# How far equal level shifts can be trusted

Bring two identical atoms together, each with one orbital of energy $\alpha$, and the pair has two new levels, one below $\alpha$ and one above. The in-phase combination of the orbitals gives the lower level, and the out-of-phase combination gives the upper. Each level holds two electrons.

Two quantities fix how far the levels move. The overlap $S$ measures how much the orbitals share the same space: it is 0 if they share none and 1 if they coincide. The coupling $\beta$ is the energy term that links them. In the usual case, taken here, $S$ and $\alpha S-\beta$ are both positive. A simple formula then moves the levels by equal amounts:

$$E=\alpha\mp(\alpha S-\beta).$$

The exact result for this two-orbital model has different denominators:

$$E_{\text{lower}}=\alpha-\frac{\alpha S-\beta}{1+S},\qquad E_{\text{upper}}=\alpha+\frac{\alpha S-\beta}{1-S}.$$

The denominators keep each combination normalised, so that it describes exactly one electron's worth of probability. Where in-phase orbitals overlap, they reinforce each other and must be scaled down. Out-of-phase orbitals partly cancel and must be scaled up. How large may $S$ be before this matters?

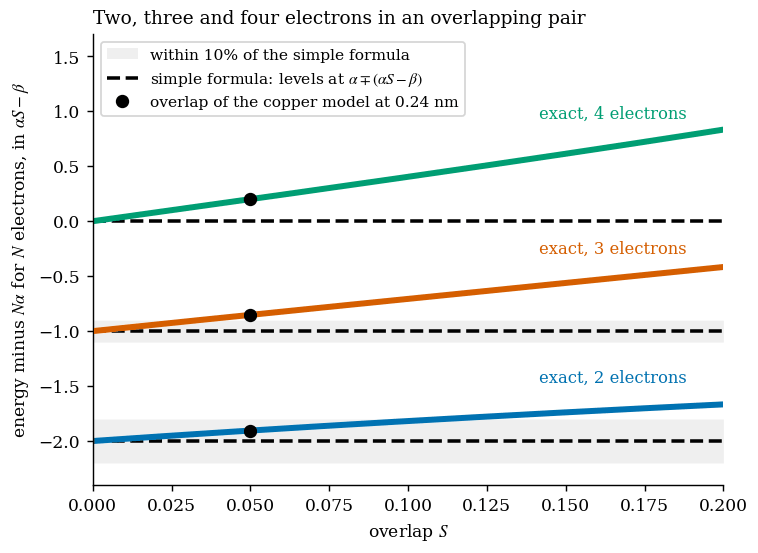

The figure adds up the energies of two, three and four electrons, filling the lower level first. Energies are measured from $N\alpha$, the value for $N$ electrons that each have energy $\alpha$, in units of $\alpha S-\beta$. Since this unit itself changes when the atoms move, the graph compares two formulas at each overlap; it does not trace the energy of two approaching atoms.

## The same error for every electron

Go to $S=0.100$ and judge the vertical gap between each solid line and the dashed line it started from. To the nearest tenth, the gaps are 0.2 for two electrons, 0.3 for three and 0.4 for four. That is one tenth per electron, which is $S$ itself.

The exact levels show why. For small $S$,

$$-\frac{1}{1+S}\approx-1+S,\qquad \frac{1}{1-S}\approx 1+S.$$

The lower level falls by less than the simple formula says, and the upper level rises by more. Both corrections point upwards and have nearly the same size, so an electron adds about $S$ to the error whichever level it occupies. For $N$ electrons the simple formula is too low by about $NS$.

## The range

Whether an error of $NS$ is serious depends on the size of the answer. The grey strips mark a tolerance of 10% of the simple result.

**Two electrons.** The simple result is $-2$ and the error about $2S$, a fraction $S$ of the whole. This suggests a limit near $S=0.10$. The blue line in fact leaves its strip at about 0.11, a little later because it bends.

**Three electrons.** The third electron goes into the upper level and cancels half of the energy gained by the first two. The simple result shrinks to $-1$ while the error grows to about $3S$. The limit drops to about $S=0.03$, where the orange line leaves its narrower strip.

**Four electrons.** Now the simple formula predicts complete cancellation. Ten per cent of zero is zero, which is why the top dashed line has no strip. The formula is correct only at $S=0$. At any other overlap drawn, the whole answer consists of what it left out.

The black dots show what this means at one particular overlap. They use the value assumed in a rough model of two copper atoms 0.24 nm apart. Check which of the two lower dots lies inside its strip: the same formula, at the same overlap, passes one test and fails the other.

In the copper model itself, both orbitals are filled, so the top dot is the one that applies. The energy unit there is 0.45 eV. Multiply it by the height of that dot and you get about 0.09 eV, a repulsion that the simple formula misses entirely. This is only the overlap part of the interaction between the atoms. Repulsion between the nuclei, repulsion between electrons and any shift of $\alpha$ itself have to be counted separately.

## A better formula at little cost

Adding the error back gives

$$E-N\alpha\approx(\text{simple result})+NS,$$

still in units of $\alpha S-\beta$. For two, three and four electrons this is $-2+2S$, $-1+3S$ and $4S$. Putting the exact levels over a common denominator shows that each exact sum is the corresponding expression divided by $1-S^2$. The corrected formula therefore has a relative error of $S^2$ in all three cases. At the right-hand edge of the figure, that is $0.2^2=0.04$, or 4%.

So the uncorrected formula serves to within 10% up to $S\approx0.11$ for two electrons and $S\approx0.03$ for three, but has no useful range for four. With $NS$ added, one rule covers all three lines across the whole figure.